# Second-order propagation of Gaussian variation

Take a process model $y=f(x)$ whose $p$ inputs are jointly Gaussian with mean $\mu$ and covariance $S$. Write $u=x-\mu$, and let $f$, $g$ and $H$ stand for the value, gradient and Hessian of the model at $\mu$. The second derivatives are taken to be continuous, so $H$ is symmetric. The quadratic model is

$$y=f+\ell+q,\qquad \ell=g^{T}u,\qquad q=\tfrac12\,u^{T}Hu .$$

Its mean and variance are

$$\boxed{E[y]=f+\tfrac12\operatorname{tr}(HS),\qquad \operatorname{Var}[y]=g^{T}Sg+\tfrac12\operatorname{tr}(HSHS).}$$

Two derivations follow. The first works with moments, the second with a generating function. The result is then applied to the reflectance of an oxide film at an interference minimum, where the thickness component of $g$ vanishes.

## Route 1: moments up to fourth order

**Step 1. Reduce to independent variables.** A covariance matrix is positive semidefinite, so it can be factored as $S=LL^{T}$. Then $u=Lz$, with independent standard normal components $z_a$, has the required distribution. Each component has

$$E[z]=0,\quad E[z^2]=1,\quad E[z^3]=0,\quad E[z^4]=3 .$$

**Step 2. Find the joint moments of $z$.** In a product of three components, at least one index occurs an odd number of times. Independence and the vanishing odd moments then give $E[z_az_bz_c]=0$. For four components,

$$E[z_az_bz_cz_e]=\delta_{ab}\delta_{ce}+\delta_{ac}\delta_{be}+\delta_{ae}\delta_{bc}.$$

There are three cases to check:

- All indices are equal: both sides are 3.
- The indices form two different pairs: both sides are 1.
- Some index occurs an odd number of times: both sides are 0.

**Step 3. Return to $u$.** Multiplying by the factors $L_{ia}$ and summing gives

$$E[u_iu_j]=S_{ij},\qquad E[u_iu_ju_k]=0,$$

$$E[u_iu_ju_ku_l]=S_{ij}S_{kl}+S_{ik}S_{jl}+S_{il}S_{jk}.$$

**Step 4. Take the mean.** The linear part has $E[\ell]=0$. The quadratic part has

$$E[q]=\tfrac12\sum_{ij}H_{ij}S_{ij}=\tfrac12\operatorname{tr}(HS),$$

which gives the stated mean.

**Step 5. Take the variance.** It splits as

$$\operatorname{Var}[y]=\operatorname{Var}[\ell]+\operatorname{Var}[q]+2\operatorname{Cov}[\ell,q].$$

The covariance is $\tfrac12\sum_{ijk} g_iH_{jk}E[u_iu_ju_k]=0$, and the linear part gives $\operatorname{Var}[\ell]=g^{T}Sg$. For the quadratic part,

$$E[q^2]=\tfrac14\sum_{ijkl}H_{ij}H_{kl}\left(S_{ij}S_{kl}+S_{ik}S_{jl}+S_{il}S_{jk}\right).$$

The first pairing contributes $[\operatorname{tr}(HS)]^2$. By the symmetry of $H$ and $S$, the second is

$$\sum_{ijkl} H_{ji}S_{ik}H_{kl}S_{lj}=\operatorname{tr}(HSHS),$$

and the third has the same value after exchanging $k$ and $l$. Hence

$$E[q^2]=\tfrac14[\operatorname{tr}(HS)]^2+\tfrac12\operatorname{tr}(HSHS).$$

Subtracting $E[q]^2$ removes the first term and leaves $\operatorname{Var}[q]=\tfrac12\operatorname{tr}(HSHS)$. This completes the derivation.

## Route 2: the cumulant generating function

**Step 1. Write one integral for all moments.** Let $S$ be positive definite, so that $u$ has the density

$$\frac{\exp(-\tfrac12u^{T}S^{-1}u)}{(2\pi)^{p/2}\sqrt{\det S}} .$$

Define $M(t)=E[e^{t(\ell+q)}]$ and $P=S^{-1}-tH$. Then

$$M(t)=\frac{1}{(2\pi)^{p/2}\sqrt{\det S}}\int \exp\!\left(-\tfrac12u^{T}Pu+t\,g^{T}u\right)d^{p}u .$$

**Step 2. Check convergence.** Let $S^{1/2}$ be the symmetric positive root of $S$, and let $A=S^{1/2}HS^{1/2}$ have eigenvalues $\lambda_i$. Since $S^{1/2}PS^{1/2}=I-tA$, the matrix $P$ is positive definite whenever $|t|\max_i|\lambda_i|<1$. The integral therefore converges on an open interval around $t=0$.

**Step 3. Complete the square.** The exponent equals

$$-\tfrac12\left(u-tP^{-1}g\right)^{T}P\left(u-tP^{-1}g\right)+\tfrac12t^2g^{T}P^{-1}g .$$

The remaining Gaussian integral is $(2\pi)^{p/2}/\sqrt{\det P}$. Because $\det S\,\det P=\det(I-tA)=\prod_i(1-t\lambda_i)$, the logarithm $K=\ln M$ is

$$K(t)=-\tfrac12\sum_i\ln(1-t\lambda_i)+\tfrac12t^2\,g^{T}P^{-1}g .$$

**Step 4. Expand to second order.** With $-\ln(1-t\lambda)=t\lambda+\tfrac12t^2\lambda^2+O(t^3)$ and $P^{-1}=S+O(t)$,

$$K(t)=\tfrac12t\operatorname{tr}A+t^2\left(\tfrac12g^{T}Sg+\tfrac14\operatorname{tr}A^2\right)+O(t^3).$$

The cyclic property of the trace gives $\operatorname{tr}A=\operatorname{tr}(HS)$ and $\operatorname{tr}A^2=\operatorname{tr}(HSHS)$.

**Step 5. Read off the cumulants.** Since $M$ is finite on an interval around zero, its derivatives there are the moments of $\ell+q$. With $M(0)=1$, $K'(0)=M'(0)$ is the mean and $K''(0)=M''(0)-M'(0)^2$ is the variance:

$$K'(0)=\tfrac12\operatorname{tr}(HS),\qquad K''(0)=g^{T}Sg+\tfrac12\operatorname{tr}(HSHS).$$

Adding the constant $f$ shifts the mean and leaves the variance unchanged, so the boxed result follows.

## Application: an oxide film at a reflectance minimum

**The model.** Light of wavelength $\lambda=$ 600 nm falls at normal incidence from an ambient of index 1 on a uniform film of thickness $d$ and index $n$. The substrate has index $n_s$. All indices are real, the interfaces are flat and parallel, and the light is coherent across the film. The model uses an assumed mean film index of 1.5 and an assumed fixed substrate index of 4.

With $r_1=(1-n)/(1+n)$, $r_2=(n-n_s)/(n+n_s)$ and the round-trip phase $\varphi=4\pi nd/\lambda$, the reflectance is

$$R=\frac{r_1^2+r_2^2+2r_1r_2\cos\varphi}{1+r_1^2r_2^2+2r_1r_2\cos\varphi}.$$

Put the mean at $\varphi=\pi$. The mean thickness is then $\lambda/(4n)=$ 100 nm, and the reflectance there is

$$G(n)=\left(\frac{n_s-n^2}{n_s+n^2}\right)^2 .$$

**Gradient and Hessian.** Use the dimensionless inputs $x=(\tau,n)$ with $\tau=d/\lambda$, so that $\varphi=4\pi n\tau$. Since $R$ depends on phase through $\cos\varphi$, its phase derivative $R_\varphi$ contains the factor $\sin\varphi$ and vanishes at $\varphi=\pi$ for every $n$. The mixed derivative $R_{\varphi n}$ vanishes there too. The chain rule leaves

$$g=\begin{pmatrix}0\\G'\end{pmatrix},\qquad H=B\,kk^{T}+\begin{pmatrix}0&0\\0&G''\end{pmatrix},\qquad k=\begin{pmatrix}4\pi n\\4\pi\tau\end{pmatrix},$$

where $B=R_{\varphi\varphi}$ at $\varphi=\pi$. Differentiation gives

$$B=\frac{2n^2n_s(n^2-1)(n_s^2-n^2)}{(n_s+n^2)^4},$$

$$G'=-\frac{8nn_s(n_s-n^2)}{(n_s+n^2)^3},\qquad G''=\frac{8n_s(8n^2n_s-n_s^2-3n^4)}{(n_s+n^2)^4}.$$

For $1<n<n_s$, $B$ is positive, so the extremum in phase is a minimum.

**Numbers.** Assume standard deviations of 3 nm in thickness and 0.002 in index, with an assumed correlation of −0.5. The covariance of $(\tau,n)$ uses $\sigma_\tau=\sigma_d/\lambda$. The last two rows average the full formula for $R$ over the same Gaussian. The average is a sum over a grid in the two independent variables $z_a$, each running from $-6$ to $6$ in steps of $\tfrac34$, with each point weighted by its Gaussian density times the cell area $(\tfrac34)^2$.

| Quantity | Value |
|---|---|
| Reflectance at the mean inputs | 0.0784 |
| Mean shift, $\tfrac12\operatorname{tr}(HS)$ | 8.64 × 10⁻⁴ |
| Standard deviation from $g^{T}Sg$ alone | 6.88 × 10⁻⁴ |
| Standard deviation from $\tfrac12\operatorname{tr}(HSHS)$ alone | 0.00122 |
| Standard deviation, both terms | 0.00140 |
| Mean shift, full formula | 8.60 × 10⁻⁴ |
| Standard deviation, full formula | 0.00139 |

In this model the second-order term contributes more variance than the first-order term. The quadratic shift and total standard deviation agree with the full-formula values to within 2 percent.

**Moving off the minimum.** Hold $n$ fixed and keep the local parabola $R=G+\tfrac12B\psi^2$, where $\psi=\varphi-\pi$ is Gaussian with mean $\delta$ and standard deviation $s$. The gradient at the mean is $B\delta$ and the second derivative is $B$, so

$$\operatorname{Var}[R]=B^2s^2\left(\delta^2+\tfrac12s^2\right).$$

At $\delta=0$, first-order propagation predicts no spread at all. The two terms are equal at $|\delta|=s/\sqrt2$, which corresponds to a thickness offset of $\sigma_d/\sqrt2=$ 2.12 nm. Closer to the minimum than this, the second-order term is the larger one.

The standard deviation of $R$ in the local parabola is plotted against the size of the thickness offset, with $\lambda=$ 600 nm, $n=$ 1.5, $n_s=$ 4 and $\sigma_d=$ 3 nm held fixed. The first-order term alone rises linearly from zero, while the second-order term alone is constant, and the two cross at the marked offset. With both terms, the spread stays finite at the minimum and approaches the first-order line farther out.

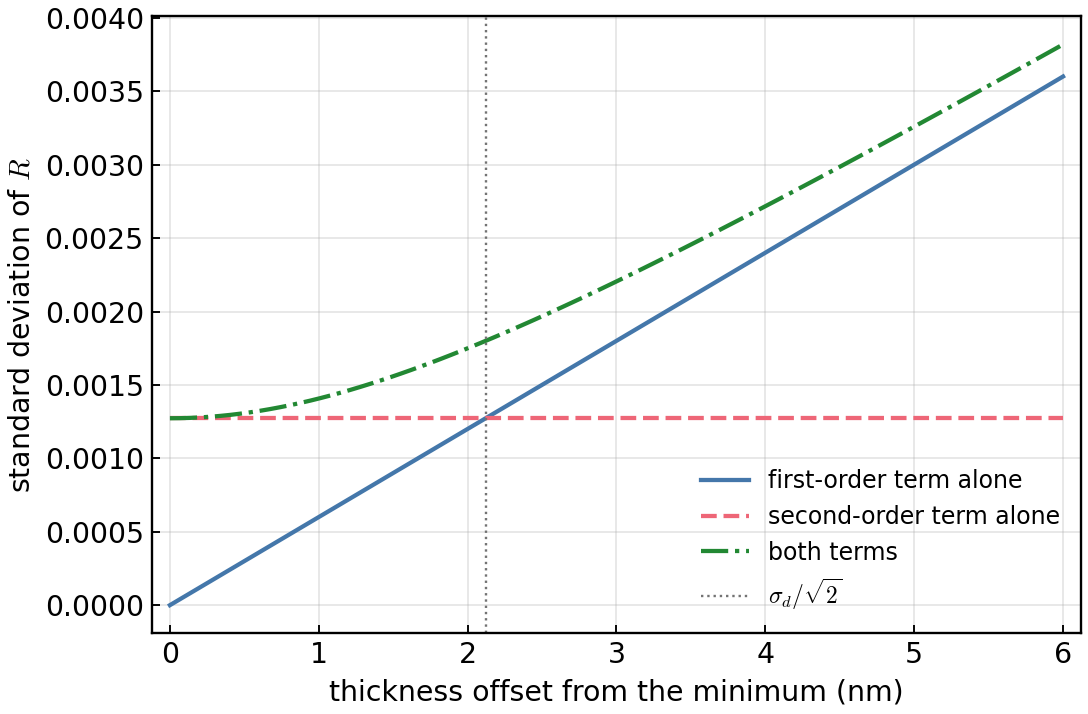

## What each route assumes

Both routes take $y$ to be the quadratic model. For a general $f(x)$, the boxed formulas are the mean and variance of its second-order Taylor polynomial.

**Route 1** needs a finite covariance, which may be singular, and the Gaussian values of the moments up to fourth order. It does not need a Gaussian density. For example, let each independent $z_a$ take the values $-\sqrt3,0,\sqrt3$ with probabilities $\tfrac16,\tfrac23,\tfrac16$. Its first four moments are $0,1,0,3$, so every step of Route 1 still holds. For two inputs, a nine-run design with these levels and product weights therefore reproduces the mean and variance of the quadratic model.

**Route 2** needs the full Gaussian density, an invertible $S$ and a value of $t$ small enough for $P$ to be positive definite. The three-level distribution does not meet these premises. In return, $K(t)$ contains every cumulant of the quadratic model: the cumulant of order $r$ is the $r$-th derivative of $K$ at zero, with $f$ added for $r=1$.